# Quarter-wave mirrors: limits and scaling of reflectance, reflection delay and cavity Q

## Premises and notation

Plane waves fall at normal incidence on lossless, dispersion-free, non-magnetic layers between semi-infinite outer media. H and L denote layers of index $n_H>n_L$, each a quarter wave thick at the vacuum wavelength $\lambda_0$, with $\omega_0=2\pi c/\lambda_0$. Fields vary as $e^{i\omega t}$. The electric-field reflection coefficient is $r=|r|e^{i\varphi}$, and the reflection delay is $\tau=-d\varphi/d\omega$, taken at $\omega_0$. Admittances are in units of the vacuum admittance, so that a medium of index $n$ has admittance $n$.

Abbreviations:

$$\rho=\frac{n_H}{n_L},\quad g=\ln\rho,\quad q=\rho^{-2},\quad y=q^N,\quad \sigma=\frac{n_s^2}{n_Ln_H}.$$

Two mirrors are considered:

- **Front mirror** $n_0|(HL)^N|n_s$, with power reflectance $R$.
- **Cavity mirror** $n_c|(LH)^N|n_s$, with power reflectance $R_c$. Two of these, facing each other across a spacer of index $n_c$ and length $L_c=m\lambda_0/(2n_c)$, $m=1,2,\dots$, form the symmetric cavity.

## Results

**Reflectance at $\lambda_0$.** With $Y=n_s\rho^{2N}$,

$$R=\left(\frac{n_0-Y}{n_0+Y}\right)^2=\tanh^2\frac u2,\qquad u=\ln\frac{n_s}{n_0}+2Ng .$$

For the cavity mirror the admittance is $Y_c=n_sy$, and

$$1-R_c=\frac{4n_cn_sy}{(n_c+n_sy)^2}.$$

**Reflection delay of the cavity mirror.** For a long mirror,

$$\tau_\infty=\frac{\lambda_0}{2c}\,\kappa,\qquad \kappa=\frac{n_Ln_H}{n_c(n_H-n_L)},$$

and for $N$ pairs, provided $Y_c\ne n_c$,

$$\tau_N=\tau_\infty\,\frac{(1-y)(1-\sigma y)}{1-(n_sy/n_c)^2}.$$

**Cavity Q.** With $Q$ defined as $\omega_0$ divided by the full width at half maximum of the transmission line, in the limit $1-R_c\to0$,

$$Q=\frac{\omega_0(n_cL_c/c+\tau_\infty)}{1-R_c}\;\to\; Q_0=\frac{\pi}{4}\,\frac{n_c}{n_s}\,(m+\kappa)\,\rho^{2N}.$$

The reflectance in $Q$ is $R_c$ of the cavity mirror, not $R$ of the front mirror.

## Dimensional analysis

The one length in the problem is $\lambda_0$ and the one time is $\lambda_0/c$. Hence $R$ and $Q$ do not depend on $\lambda_0$ when the indices are fixed, while $\tau$ is proportional to it.

Multiplying all indices by a common factor at fixed optical thicknesses multiplies all admittances by that factor and leaves $r$ unchanged. The results therefore depend on index ratios. The front mirror needs two numbers, $n_s/n_0$ and $\rho^{2N}$, and these enter through their product alone.

## Regimes and crossovers

### Number of pairs

For small $|u|$ and for large positive $u$,

$$R=\frac{u^2}{4}\left(1-\frac{u^2}{6}+\dots\right),\qquad 1-R=4e^{-u}\left(1-2e^{-u}+\dots\right).$$

The crossover $R=1/2$ lies at $|u|=2\ln(1+\sqrt2)$. On the side of positive $u$ this is

$$N_{1/2}=\frac{2\ln(1+\sqrt2)-\ln(n_s/n_0)}{2g}.$$

Beyond it, each added pair multiplies $1-R$ by a factor that tends to $q$.

The delay saturates as $\tau_N=\tau_\infty[1-(1+\sigma)y+O(y^2)]$. The leading correction to the cavity Q is

$$Q=Q_0\left[1-\frac{\kappa(1+\sigma)}{m+\kappa}\,y+O(Ny^2)\right].$$

### Index contrast

At fixed $N$, the limit $g\to0$ returns the bare interface. With $l=\ln(n_s/n_0)$,

$$R=\tanh^2\frac l2+2Ng\,\tanh\frac l2\,\operatorname{sech}^2\frac l2+O(g^2).$$

For $n_s=n_0$ the first two terms vanish and $R=\tanh^2(Ng)\to N^2g^2$. At large contrast, $1-R\to(4n_0/n_s)\rho^{-2N}$.

The delay is most transparent for matched outer media, $n_s=n_c=\sqrt{n_Ln_H}$, where

$$\tau_N=\frac{\lambda_0}{2c}\,\frac{\tanh(Ng)}{2\sinh(g/2)}.$$

- Weak mirror, $Ng\ll1$: $\tau_N=\dfrac{N\lambda_0}{2c}\left(1-\dfrac{N^2g^2}{3}-\dfrac{g^2}{24}+\dots\right)$. The leading term is the one-way transit time of the whole stack.
- Strong mirror, $Ng\gg1$: $\tau_N=\tau_\infty(1-2e^{-2Ng}+\dots)$, independent of $N$ at leading order.

The two leading forms meet at $N=1/[2\sinh(g/2)]$, which tends to $1/g$ at low contrast.

The index contrast $g$ is varied in the figure, which shows the delay for matched outer media in units of $\lambda_0/(2c)$, with $N$ held at 5, 10 and 15, together with the long-mirror limit. Each curve starts from a plateau at the value $N$ and bends down onto the common limit, at lower contrast the more pairs the mirror has.

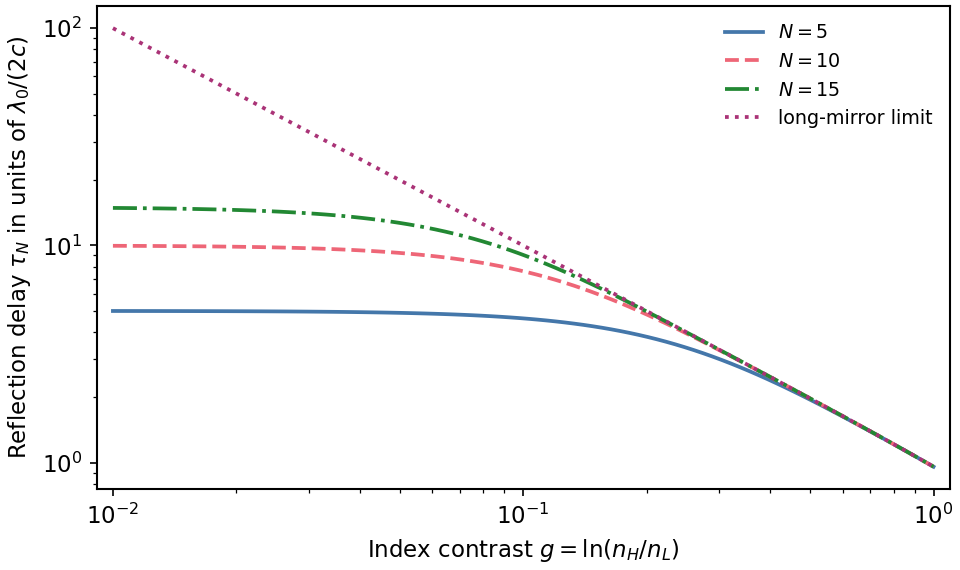

For a high-index spacer, $n_c=n_H$, the delay parameter is $\kappa=1/(\rho-1)$. At fixed small $1-R_c$, with $N$ adjusted to hold it,

$$Q\simeq\frac{\pi}{1-R_c}\times\begin{cases}\dfrac{1}{\rho-1}\,[1+m(\rho-1)], & \rho-1\ll1/m,\\ m\left[1+\dfrac{1}{m\rho}+\dots\right], & \rho\gg1.\end{cases}$$

The crossover is at $\rho=1+1/m$.

### Outer index ratio

At fixed $\rho^{2N}$, $R$ vanishes at $n_s/n_0=\rho^{-2N}$, where the stack is an antireflection coating. It is unchanged under $u\to-u$. Far above and far below this ratio, $1-R$ tends to $4e^{-|u|}$. The points $R=1/2$ lie a factor $(1+\sqrt2)^2$ to either side.

### Spacer order

In $Q_0$ the mirrors act as $\kappa$ additional half waves of spacer. For $m\ll\kappa$, $Q_0$ tends to a value independent of $m$, with relative correction $m/\kappa$. For $m\gg\kappa$ it grows in proportion to $m$, with relative correction $\kappa/m$. The crossover is $m=\kappa$.

## Numbers for a model Ta₂O₅/SiO₂ mirror at 1064 nm

The model takes assumed indices $n_H$ = 2.1 for the Ta₂O₅ films, $n_L$ = 1.45 for the SiO₂ films and $n_s$ = 1.45 for the fused silica. The front medium has $n_0$ = 1. The cavity has a Ta₂O₅ spacer, $n_c=n_H$, with $m$ = 1, and fused silica outside both mirrors.

The layers are 127 nm (H) and 183 nm (L) thick. The contrast gives $q$ = 0.477 and $N_{1/2}$ = 1.88: one pair reflects less than half the power, two pairs more than half. With the same film indices and matched outer media, the leading forms of the delay meet at $N$ = 2.68.

The long-mirror delay is $\tau_\infty$ = 3.96 fs, with $\kappa$ = 2.23. Mirror delay therefore outweighs spacer transit for $m=1$ and $2$, and spacer transit outweighs it from $m=3$ on. At $m$ = 1 the mirrors supply a fraction 0.690 of $Q_0$.

| $N$ | $1-R$ | $1-R_c$ | $1-\tau_N/\tau_\infty$ | $Q_0$ |
|---|---|---|---|---|
| 5 | 0.0657 | 0.0658 | 0.0409 | 149 |
| 10 | 0.00167 | 0.00167 | 0.00103 | 6060 |
| 15 | 4.12 × 10⁻⁵ | 4.13 × 10⁻⁵ | 2.53 × 10⁻⁵ | 2.46 × 10⁵ |

At $N$ = 15 the cavity linewidth $c/(\lambda_0Q_0)$ is 1.15 GHz. A front mirror with $1-R$ below 10⁻⁵ needs 17 pairs.

## Proofs

### Reflectance

A layer of index $n$ and phase thickness $\delta$ turns the admittance $Y$ behind it into

$$Y'=n\,\frac{Y\cos\delta+in\sin\delta}{n\cos\delta+iY\sin\delta}.$$

At $\delta=\pi/2$ this is $Y'=n^2/Y$. Starting from $n_s$, an L layer followed by an H layer multiplies the admittance by $\rho^2$. Thus $(HL)^N$ gives $n_s\rho^{2N}$, and the opposite order gives $n_s\rho^{-2N}$. Continuity of the tangential fields gives $r=(n_0-Y)/(n_0+Y)$, whose square is $R$. Writing $Y=n_0e^u$ yields $\tanh^2(u/2)$ and

$$1-R=\frac{4e^{-u}}{(1+e^{-u})^2},$$

from which the expansions follow.

### Delay

Put $\delta=\pi/2+\varepsilon$ with $\varepsilon=(\pi/2)(\omega-\omega_0)/\omega_0$, so that $d\varepsilon/d\omega=\lambda_0/(4c)$. Write the admittance to first order as $Y+i\varepsilon b$, with $Y$ and $b$ real. The layer formula then gives

$$b'=n-\frac{n^2(b+n)}{Y^2}.$$

The cavity mirror is built outward from $n_s$ by an H layer and then an L layer. After $j$ pairs $Y=n_sq^j$, and applying the rule twice gives

$$b_{j+1}=q\,b_j+\frac{n_L(n_L+n_H)}{n_H}\left(1-\sigma q^{2j+1}\right),\qquad b_0=0.$$

Summing the geometric series,

$$b_N=\frac{n_Ln_H}{n_H-n_L}\,(1-y)(1-\sigma y).$$

From $r=(n_c-Y)/(n_c+Y)$ it follows that $-d\varphi/d\varepsilon=2n_cb_N/(n_c^2-Y_c^2)$. Multiplication by $\lambda_0/(4c)$ gives $\tau_N$, and $y\to0$ gives $\tau_\infty$.

For matched media, $\sigma=1$ and $n_s=n_c$, so the factor multiplying $\tau_\infty$ is $(1-y)/(1+y)=\tanh(Ng)$. In the same case $\kappa=\sqrt{n_Ln_H}/(n_H-n_L)=1/[2\sinh(g/2)]$.

### Cavity Q

Summing the successive reflections in the spacer gives the transmittance

$$T=\frac{(1-R_c)^2}{(1-R_c)^2+4R_c\sin^2\psi},\qquad \psi=\frac{\omega n_cL_c}{c}-\varphi .$$

For $Y_c<n_c$, $\varphi=0$ at $\omega_0$, so $\psi=m\pi$ and $T=1$. Half maximum is reached where $|\sin\psi|=(1-R_c)/(2\sqrt{R_c})$. Since $d\psi/d\omega=n_cL_c/c+\tau_N$, the full width gives, to leading order,

$$Q=\omega_0\left(\frac{n_cL_c}{c}+\tau_N\right)\frac{\sqrt{R_c}}{1-R_c}.$$

For $1-R_c\to0$ the root tends to 1 and $\tau_N$ to $\tau_\infty$, which is the stated result. Inserting $\omega_0\lambda_0/(2c)=\pi$ and $\sqrt{R_c}/(1-R_c)=(n_c^2-Y_c^2)/(4n_cY_c)$ gives

$$Q=\frac{\pi n_c}{4n_sy}\left[m\left(1-\frac{n_s^2y^2}{n_c^2}\right)+\kappa(1-y)(1-\sigma y)\right].$$

Its expansion in $y$ is the correction stated above.

The remaining terms are of higher order. Within the line, $\varepsilon$ is of order $y$. Replacing $\varepsilon$ by $-\varepsilon$ turns $r$ into its complex conjugate, so $R_c$ is even and $\varphi$ odd in $\varepsilon$. The decay factor per pair is likewise even and changes by $O(\varepsilon^2)$. Over $N$ pairs this alters $1-R_c$ by a relative amount $O(Ny^2)$, while the curvature of $\varphi$ and of the sine contributes $O(y^2)$.